# Sharing out the repulsion inside an ion's electron cloud

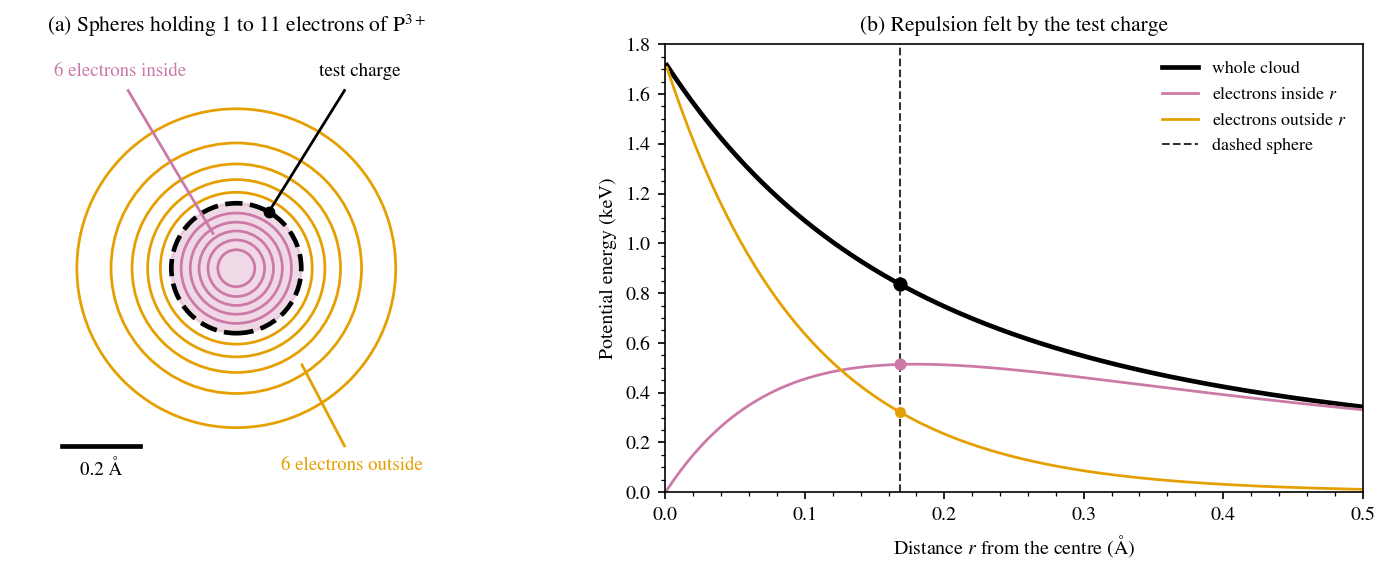

The figure shows the 12 electrons of a free P³⁺ ion in the Brandt–Kitagawa model, which spreads them in a smooth spherical cloud. Neighbouring circles in panel (a), the dashed one included, enclose charges that differ by one electron. Panel (b) gives the potential energy of a test charge equal to that of one electron, in the field of the cloud alone. The cloud stays frozen while the test charge moves.

## Exercise

Call the cloud charge now inside the dashed sphere A, and the charge now outside it B. These labels stay with the charge wherever the test charge goes. Use $k=e^2/4\pi\varepsilon_0=14.4$ eV Å.

1. The test charge is carried from the dashed sphere to the centre. How much do A and B each contribute to its potential energy at the centre, and how is the work shared between them?
2. Estimate the slopes of the three curves in panel (b) at the dashed line. What force do A and B each exert on the test charge there? Use the spacing of the circles in panel (a) to account for the slopes of both coloured curves.

## Solution

**1. Work to the centre.** Every part of B lies on a shell that surrounds the shaded region, and a uniform shell produces a constant potential in its interior. B's contribution therefore keeps the value of the orange dot, 0.32 keV, all the way in.

The black curve meets the vertical axis at about 1.72 keV, so A contributes

$$1.72-0.32=1.40\ \text{keV}$$

at the centre. On the dashed sphere it contributed only the value of the pink dot, 0.51 keV. The work against A is thus $1.40-0.51=0.89$ keV, and the work against B is zero. The rise of the black curve from its dot to the axis gives the same total within reading accuracy.

The coloured curves run differently because they sort the charge anew at every $r$. At the centre all 12 electrons count as "outside", A included.

The potential at the centre also fixes the attraction between cloud and nucleus. Although A and B hold equal charge, A supplies $1.40/1.72\approx 81\%$ of that attraction.

**2. Force at the dashed sphere.** Readings at 0.14 and 0.20 Å, on either side of the dashed line, give these approximate slopes:

| Curve | Slope (keV/Å) |
|---|---:|
| black | −3.0 |
| orange | −3.2 |
| pink | +0.2 |

The black curve owes its fall to the orange one, yet B exerts no force. A acts as if its charge sat at the centre, so its outward force is the height of the pink dot divided by the radius:

$$F=\frac{0.51\ \text{keV}}{0.168\ \text{Å}}\approx 3.0\ \text{keV/Å}.$$

This is the whole force, and it matches the black slope with its sign reversed.

The circles explain the coloured slopes. The nearest circles on either side of the dashed one are 0.054 Å apart, measured against the scale bar, and two electrons lie between them. A sphere growing through the dashed one therefore takes in charge at a rate of

$$\frac{2}{0.054\ \text{Å}}\approx 37\ \text{electrons per Å}.$$

At the moment of crossing, each electron's worth of charge contributes $k/r=14.4/0.168\approx 86$ eV, whether it is counted as inside or outside. The transfer thus moves

$$37\times 86\ \text{eV/Å}\approx 3.2\ \text{keV/Å}$$

from the orange account to the pink one. That is the entire orange slope. The pink curve receives the same amount, while its existing charge loses 3.0 keV/Å because the test charge moves away from it:

$$+3.2-3.0=+0.2\ \text{keV/Å}.$$

In symbols, let $Q(r)$ be the number of electrons inside $r$, and let $\phi_{\rm in}$ and $\phi_{\rm out}$ be the pink and orange energies. Then

$$\frac{d\phi_{\rm in}}{dr}=-\frac{kQ}{r^2}+\frac{k}{r}\frac{dQ}{dr},\qquad
\frac{d\phi_{\rm out}}{dr}=-\frac{k}{r}\frac{dQ}{dr}.$$

The transfer terms cancel in the sum for any spherical cloud, whatever its profile. The moving limit of the outer integral changes which charge is counted where, but adds no force.